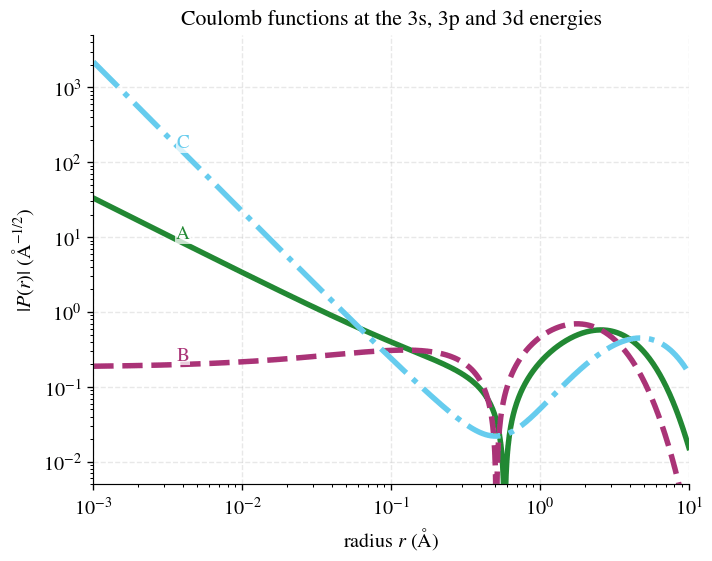

> *The curves only carry letters. Can I tell which one is 3d, and can I get its effective quantum number ν out of the plot?*

Yes to both, and you only need the left edge and one dip.

**Which curve is 3d?** These are Coulomb functions: solutions for a pure $-1/r$ attraction that decay at large $r$, computed at the level energies of a one-electron model atom. Continued towards the nucleus, they go as $r^{-l}$, where $l$ is the angular momentum. On log-log axes that is a straight line, so count how many decades each curve drops between $10^{-3}$ and $10^{-2}$ Å. That count is $l$. You want the curve with $l=2$.

**How far is ν from 3?** Here ν is defined by binding energy $=13.606\ \text{eV}/\nu^2$. At exactly $\nu=3$ you would have hydrogen's 3d function, which has no $r^{-2}$ part at all. Close to 3, that part grows in proportion to the mismatch. With the standard Coulomb normalization used here,

$$|P|\approx \frac{24}{3\sqrt{120}}\left(\frac32\right)^2 a_0^{3/2}\,\frac{|3-\nu|}{r^2}\approx 0.63\,\frac{|3-\nu|}{r^2},$$

with $a_0=0.529$ Å, $r$ in Å and $P$ in Å$^{-1/2}$. Read the height $h$ of your curve at the left edge, $r=10^{-3}$ Å, and compute

$$|3-\nu|\approx\frac{h\times10^{-6}}{0.63}.$$

You should land near 0.003. So the steepest curve in the plot belongs to the level that is almost hydrogenic: dividing by $r^2$ has magnified a tiny mismatch enormously.

**Above or below 3?** The plot shows $|P|$, so the height can't tell you, but the dip near 0.5 Å can. The outer hump is essentially the hydrogen function. If ν were slightly above 3, the $r^{-2}$ part would have the opposite sign to the hump, and the two would cancel somewhere: a node, plunging through the bottom of the plot as the other two curves do. Look at what your curve does there instead. It turns around at a finite height, so the two parts have the same sign and ν lies below 3.

That gives $\nu\approx2.997$. The binding energy is then larger than hydrogen's $n=3$ value of 1.512 eV by a fraction $2\times0.003/3=0.002$, or about 3 meV.

One caution if you reuse these curves: the steep inner rise is a sensitive gauge of ν, but it isn't electron density. The atom's true orbital has $P\to0$ at the nucleus, as hydrogen's does. What the core's different potential does is let a solution that starts from zero there join the decaying tail at this energy.